# Where does the applied voltage go?

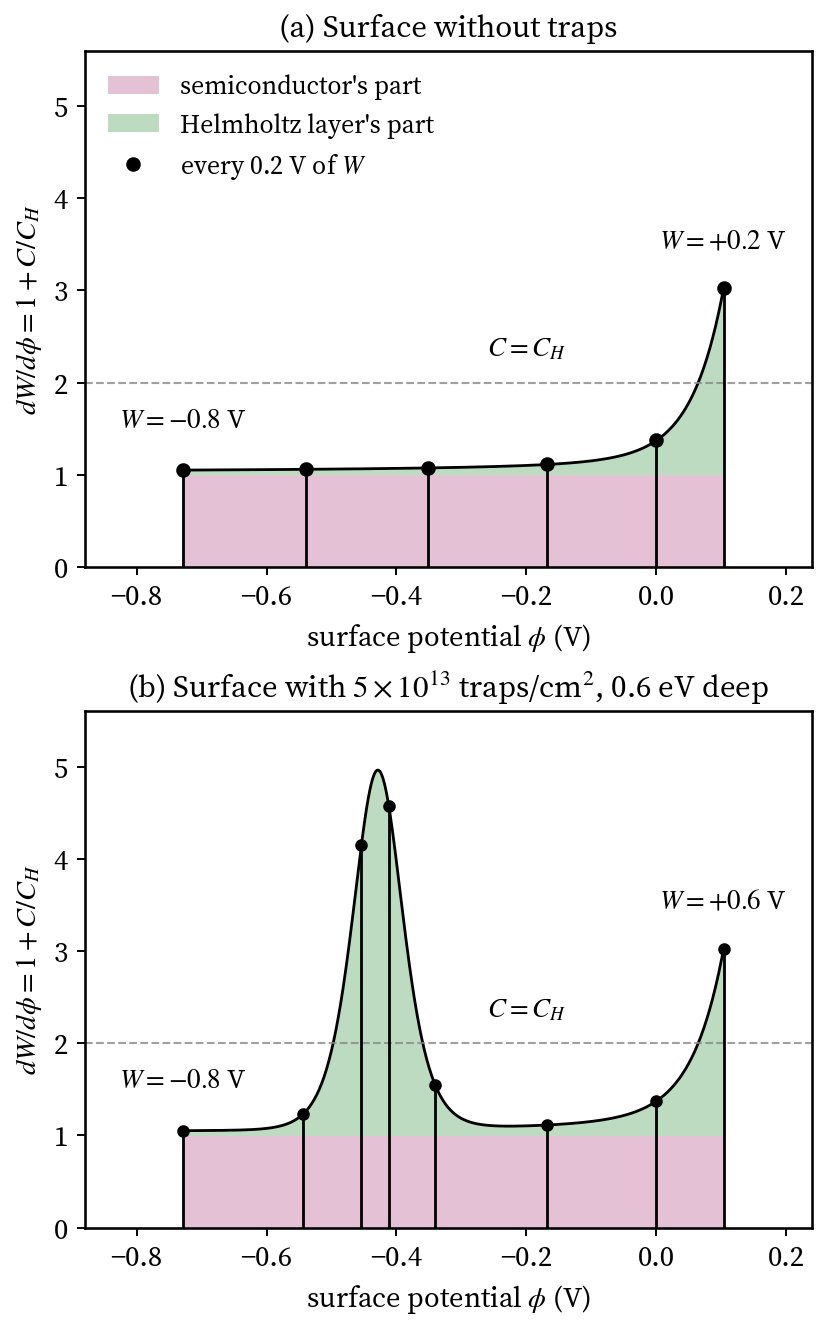

A potentiostat controls the voltage applied to an electrode. A photoelectrode, however, separates charge with the band bending inside the semiconductor, and the two need not change together. The exchange rate between them is the quantity plotted here, $dW/d\phi$: the volts of bias $W$ needed per volt of surface potential $\phi$, which measures the bending.

The curves are calculated for an n-type oxide in the dark, with rough values for reduced rutile TiO₂ in a concentrated aqueous electrolyte. Positive $W$ means a more negative electrode.

## A voltage you can see as an area

Raising $\phi$ by $d\phi$ brings a charge $C\,d\phi$ to the semiconductor side, where $C$ is its capacitance, surface traps included. That charge also acts across the thin Helmholtz layer of the electrolyte, of capacitance $C_H$, and costs an extra $C\,d\phi/C_H$ there. Hence

$$dW=\left(1+\frac{C}{C_H}\right)d\phi .$$

Height times width is therefore a voltage. Every strip between neighbouring black lines has the same area, 0.2 V, so a tall strip must be narrow. Pink is the part spent on bending, green the part spent across the Helmholtz layer.

Find the narrowest strip in panel (b). It is about 0.04 V wide, so of the 0.2 V applied, some 0.16 V is green. An experimenter working there turns the knob and the bands hardly bend further. This is Fermi-level pinning. On the left of panel (a), the same turn of the knob goes almost wholly into bending.

## Counting traps by counting strips

Both panels cover practically the same range of $\phi$, but (b) needs more strips to cross it. Count the surplus and multiply by 0.2 V to get the extra bias $\Delta W$. It pays for filling the traps, so their number per area is

$$N_t=\frac{C_H\,\Delta W}{q},$$

with $C_H=20$ µF/cm² and $q=1.6\times10^{-19}$ C. Your result should match the title of panel (b).

The peak's height would be a poorer guide to that number. The model gives all traps one sharp energy. Spread the energies over a Gaussian of width 0.1 eV, and the traps' peak capacitance falls to about 37% of its value. The hump becomes lower and broader, but its total area stays the same, because the same number of electrons must still be stored.

The surplus matters in practice even after the peak has been passed. Start at the left edge of each panel and count strips up to $\phi=0$, where the bands are flat. The trapped surface gets there later, by exactly the surplus you found: its full traps hold a fixed charge that shifts the flat-band potential.

All this assumes a bias changed slowly enough for the traps to follow. During a step too fast for them, their charge is frozen, the hump drops out of the exchange rate, and the bands bend almost as freely as in panel (a).